Hyperspherical separation and the hyperradial centrifugal term

1. Premises

I take N ≥ 2 point nuclei with constant masses mᵢ and positions rᵢ in three-dimensional space. They obey the nonrelativistic Schrödinger equation on a single potential surface V, a function of the internuclear distances, with no external field. The total mass is M, the centre of mass is R, and the kinetic operator is

T_lab = −(ħ²/2) Σᵢ ∇ᵢ²/mᵢ.

Vector components refer to axes of fixed orientation. I consider bounded, twice differentiable wavefunctions and impose no exchange symmetry on them.

2. Mass-scaled Jacobi vectors

I start with two masses A and B at positions r_A and r_B, and define

C = (A r_A + B r_B)/(A + B),   ξ = r_B − r_A.

The chain rule gives ∇_A = [A/(A + B)]∇_C − ∇_ξ and ∇_B = [B/(A + B)]∇_C + ∇_ξ. In ∇_A²/A + ∇_B²/B the mixed derivatives cancel. The cross terms in A|r_A|² + B|r_B|² cancel too, so that with the reduced mass m′ = AB/(A + B),

∇_A²/A + ∇_B²/B = ∇_C²/(A + B) + ∇_ξ²/m′,
A|r_A|² + B|r_B|² = (A + B)|C|² + m′|ξ|².   (1)

The pair now enters both sums as one particle of mass A + B at C, so I can repeat the step. At step k, for k = 1, …, N − 1, I join nucleus k + 1 to the first k nuclei, whose mass is Mₖ = m₁ + … + mₖ. The Jacobi vector ξₖ runs from their centre of mass to the new nucleus, and its reduced mass is μₖ = Mₖmₖ₊₁/Mₖ₊₁. After the last step,

T_lab = −(ħ²/2M)∇_R² − (ħ²/2) Σₖ ∇_ξₖ²/μₖ,
Σᵢ mᵢ|rᵢ|² = M|R|² + Σₖ μₖ|ξₖ|².   (2)

Since V does not depend on R, the centre of mass separates as a free particle. I drop its term and call the remainder T.

Next I choose a reference mass μ and form the scaled vectors √(μₖ/μ) ξₖ. Their Cartesian components are q₁, …, q_d, with d = 3N − 3. Writing ∂ₙ = ∂/∂qₙ, I obtain

T = −(ħ²/2μ)∇²,   ∇² = Σₙ ∂ₙ².   (3)

Any positive μ gives this form. I fix it by the convention that the scaling preserves volume, which requires Πₖ(μₖ/μ) = 1. The product of the μₖ telescopes to m₁m₂…m_N/M, and therefore

μ = (m₁m₂…m_N/M)^(1/(N−1)).   (4)

I define the hyperradius by ρ² = Σₙ qₙ². The second line of (2) then gives

μρ² = Σᵢ mᵢ|rᵢ − R|² = (1/M) Σ_(i<j) mᵢmⱼ|rᵢ − rⱼ|².   (5)

The last equality follows on writing rᵢ − rⱼ = (rᵢ − R) − (rⱼ − R), expanding the square and using Σᵢ mᵢ(rᵢ − R) = 0. Thus μρ² is fixed by the masses and the geometry, whatever the choice of μ or the order in which I joined the nuclei.

3. Splitting the Laplacian

For ρ > 0 I write the point q as ρ times a unit vector, labelled by d − 1 hyperangles Ω. The volume element is ρ^(d−1) dρ dΩ. I introduce

G = Σₙ qₙ∂ₙ = ρ ∂/∂ρ,
Lₙₚ = qₙ∂ₚ − qₚ∂ₙ,
Λ² = −Σ_(n<p) Lₙₚ².

Each Lₙₚ generates a rotation in one coordinate plane. It annihilates any function of ρ and is unchanged when q is rescaled, so Λ² acts on the hyperangles and contains no ρ. Expanding the squares gives an unrestricted double sum,

−Λ² = Σₙ Σₚ (qₙ∂ₚqₙ∂ₚ − qₙ∂ₚqₚ∂ₙ).

I move the derivatives to the right with ∂ₚqₙ = qₙ∂ₚ + δₙₚ. The first term sums to ρ²∇² + G. The second sums to dG + Σₙ Σₚ qₙqₚ∂ₙ∂ₚ, and this last double sum equals G² − G. Subtracting,

Λ² = G² + (d − 2)G − ρ²∇².   (6)

Because G² = ρ² ∂²/∂ρ² + ρ ∂/∂ρ, solving for the Laplacian gives

∇² = ∂²/∂ρ² + [(d − 1)/ρ] ∂/∂ρ − Λ²/ρ².   (7)

4. The angular eigenvalues

Let f be a homogeneous polynomial of degree λ with ∇²f = 0. Such a polynomial exists for each λ = 0, 1, 2, …, an example being (q₁ + iq₂)^λ. Euler's theorem on homogeneous functions gives Gf = λf. I write f = ρ^λ Y(Ω) and insert it in (6), which yields

Λ²Y = λ(λ + d − 2)Y.   (8)

These Y are the hyperspherical harmonics. By the completeness theorem for spherical harmonics they span the square-integrable functions on the unit sphere in d dimensions, so (8) lists the whole spectrum of Λ². I choose an orthonormal set Y_λν, where ν distinguishes the functions of equal λ.

5. Removing the first derivative

I set κ = (d − 1)/2 and ψ = ρ^(−κ) χ. This absorbs the radial weight of the volume element, and the norm becomes ∫|χ|² dρ dΩ. Since ψ is bounded and κ > 0, χ vanishes at ρ = 0. With primes for derivatives with respect to ρ,

ψ′ = ρ^(−κ) [χ′ − κχ/ρ],
ψ″ = ρ^(−κ) [χ″ − 2κχ′/ρ + κ(κ + 1)χ/ρ²].

The radial part of (7) is ψ″ + (2κ/ρ)ψ′. The terms in χ′ cancel, and the coefficient of χ/ρ² is κ(κ + 1) − 2κ² = −κ(κ − 1). Hence

ψ″ + (2κ/ρ)ψ′ = ρ^(−κ) [χ″ − (d − 1)(d − 3)χ/(4ρ²)].

I combine this with (3), (7) and (8). On a component of χ proportional to Y_λν, the transformed kinetic operator ρ^κ T ρ^(−κ) acts as

T_λ = −(ħ²/2μ) ∂²/∂ρ² + U_λ(ρ),
U_λ(ρ) = ħ² [λ(λ + d − 2) + (d − 1)(d − 3)/4]/(2μρ²).   (9)

This is the hyperradial kinetic operator with its centrifugal term. It holds under the premises of section 1, for any amplitude of motion and any total angular momentum. The first part of the bracket comes from motion in the hyperangles. The second comes from the radial weight; it vanishes for two nuclei (d = 3) and is positive for N ≥ 3, even at λ = 0. The bracket factorises as ℓ(ℓ + 1), with ℓ = λ + (d − 3)/2.

To include the potential I expand χ = Σ χ_λν(ρ) Y_λν(Ω) and project the Schrödinger equation on one harmonic. Provided the angular integrals exist,

T_λ χ_λν + Σ_λ′ν′ V_λν,λ′ν′(ρ) χ_λ′ν′ = E χ_λν,
V_λν,λ′ν′(ρ) = ∫ Y_λν* V Y_λ′ν′ dΩ.   (10)

Here primes label the second harmonic. The kinetic operator is diagonal in this basis, and the coupling comes from the angular dependence of V. If V is a function of ρ alone, the equations separate.

I check the constant in (9) on V = μω²ρ²/2. With z = ρ√(μω/ħ), the function χ = z^(ℓ+1) exp(−z²/2) satisfies

d²χ/dz² = [ℓ(ℓ + 1)/z² − (2ℓ + 3) + z²] χ.

It therefore solves (10) with E = ħω(ℓ + 3/2) = ħω(λ + d/2). This is the energy that (3) gives directly for d Cartesian oscillators sharing λ quanta.

6. Three atoms and the kinematic rotation

For N = 3 the dimension is d = 6, and (4) and (9) become

μ = √(m₁m₂m₃/M),   ψ = ρ^(−5/2) χ,
U_λ = ħ² [λ(λ + 4) + 15/4]/(2μρ²).   (11)

Let (i, j, k) be a cyclic permutation of (1, 2, 3). Arrangement k joins i and j first, at their centre of mass cᵢⱼ, and then adds k. The two reduced masses, mᵢmⱼ/(mᵢ + mⱼ) and mₖ(mᵢ + mⱼ)/M, have the product μ². The two scale factors are therefore reciprocal, and the scaled vectors are

xₖ = (rⱼ − rᵢ)/sₖ,   yₖ = sₖ(rₖ − cᵢⱼ),
sₖ² = mₖ(mᵢ + mⱼ)/(Mμ).   (12)

To pass from arrangement 1 to arrangement 2, I put u = r₃ − r₂ = s₁x₁ and w = r₁ − c₂₃ = y₁/s₁. I also define P = (m₁ + m₃)(m₂ + m₃), which equals m₁m₂ + m₃M. Since r₃ − c₂₃ = m₂u/(m₂ + m₃),

r₁ − r₃ = −m₂u/(m₂ + m₃) + w,
r₂ − c₃₁ = −u − m₁(r₁ − r₃)/(m₁ + m₃) = −(m₃M/P)u − m₁w/(m₁ + m₃).

From (12), s₁s₂ = √(P/(m₃M)) and s₁/s₂ = √[m₁(m₂ + m₃)/(m₂(m₁ + m₃))]. Dividing the first line by s₂ and multiplying the second by s₂, I find

x₂ = cos β₁₂ x₁ + sin β₁₂ y₁,
y₂ = −sin β₁₂ x₁ + cos β₁₂ y₁,   (13)

with cos β₁₂ = −√(m₁m₂/P) and sin β₁₂ = √(m₃M/P). The squares of these coefficients add to 1 because P = m₁m₂ + m₃M. Their ratio is tan β₁₂ = −m₃/μ, and their signs put β₁₂ between π/2 and π. Cyclic relabelling gives all three kinematic angles in this sign convention:

βᵢⱼ = π − arctan(mₖ/μ).   (14)

The sequence 1 → 2 → 3 → 1 restores the original vectors, so the angles add to a multiple of 2π. Their sum lies between 3π/2 and 3π, and is therefore 2π.

When I square and add the two lines of (13), the terms in x₁·y₁ cancel:

|x₂|² + |y₂|² = |x₁|² + |y₁|² = ρ².   (15)

So ρ is invariant under kinematic rotation. The map is orthogonal in six dimensions and also preserves ∇² and G, hence Λ² by (6). The label λ and the term U_λ are common to all three arrangements.

7. Numerical illustration: D₃⁺ and H₂D⁺

I take the nuclear masses as given, m_H = 1.007276 amu and m_D = 2.013553 amu. In H₂D⁺ I number the protons 1 and 2 and the deuteron 3. Equations (11) and (14) give

D₃⁺: μ = m_D/√3 = 1.163 amu, and all three angles are 2π/3 = 120°.
H₂D⁺: μ = 0.7122 amu, β₁₂ = 109.48°, and β₂₃ = β₃₁ = 125.26°.

In H₂D⁺, β₁₂ connects the two arrangements with an HD pair, while β₂₃ and β₃₁ connect these with the arrangement that has an HH pair.

To evaluate U_λ I use a model geometry for both ions, an equilateral triangle of assumed side a = 0.9 Å. The lengths and energies that follow belong to this model. For H₂D⁺ in arrangement 3, the vectors x₃ and y₃ are perpendicular, with

|x₃| = a/s₃ = 0.7569 Å,   |y₃| = (√3/2)s₃a = 0.9268 Å.

Rotation through β₃₁ gives |x₁| = 0.8739 Å and |y₁| = 0.8174 Å. Both pairs yield ρ = 1.197 Å, as does (5). For D₃⁺, (5) gives ρ = 3^(1/4) a = 1.184 Å.

Expressed as wavenumbers U_λ/(hc), the centrifugal terms (11) at this geometry are

λ = 0 (bracket 15/4): 38.8 cm⁻¹ for D₃⁺, 62.0 cm⁻¹ for H₂D⁺.
λ = 1 (bracket 35/4): 90.4 cm⁻¹ for D₃⁺, 145 cm⁻¹ for H₂D⁺.
λ = 2 (bracket 63/4): 163 cm⁻¹ for D₃⁺, 260 cm⁻¹ for H₂D⁺.

By (5), μρ² equals m_D a² for D₃⁺ and m_H(m_H + 2m_D)a²/(2m_H + m_D) for H₂D⁺. On the same equilateral triangle the centrifugal term of H₂D⁺ is therefore larger by the factor

m_D(2m_H + m_D)/[m_H(m_H + 2m_D)] = 1.599,

which is independent of λ and of the assumed side a.

A constant gap on the logarithmic axis, the factor 1.599, separates each H₂D⁺ curve from the D₃⁺ curve of the same λ. I plot U_λ/(hc) from (11) for λ = 0, 1 and 2 against the side a of the equilateral triangle, with the nuclear masses held fixed. All six curves fall as 1/a², and they cross the vertical line at the assumed a = 0.9 Å at the values listed above.

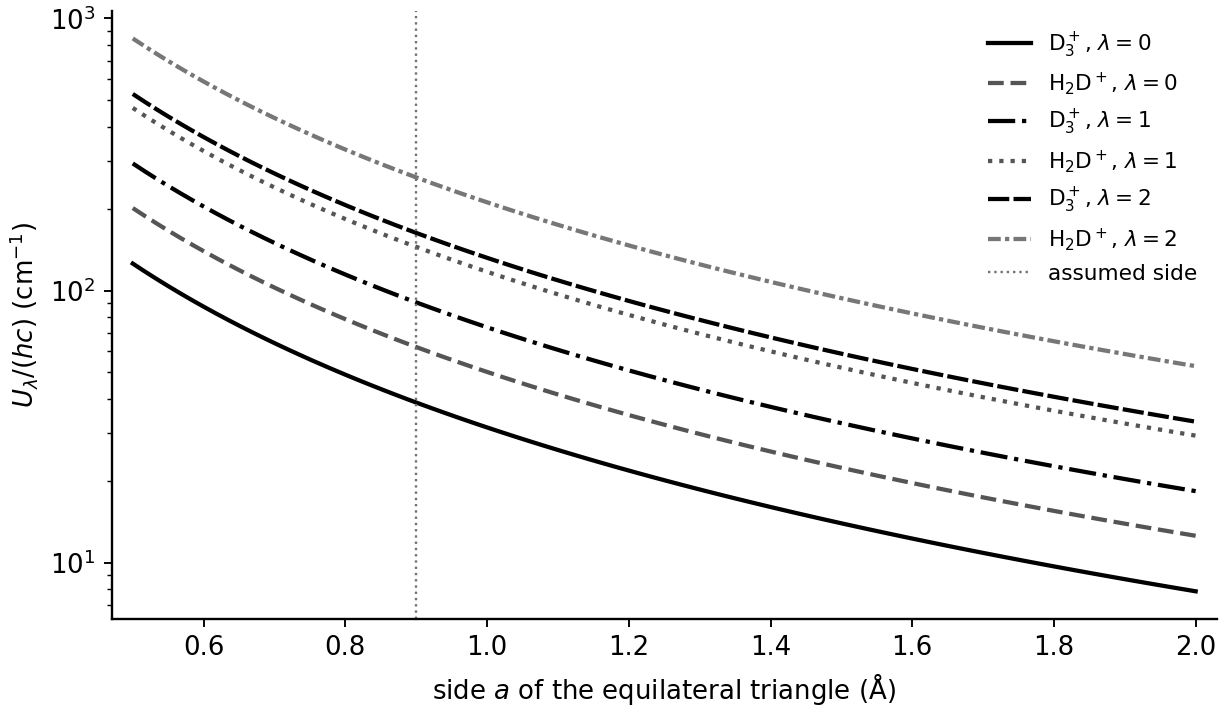

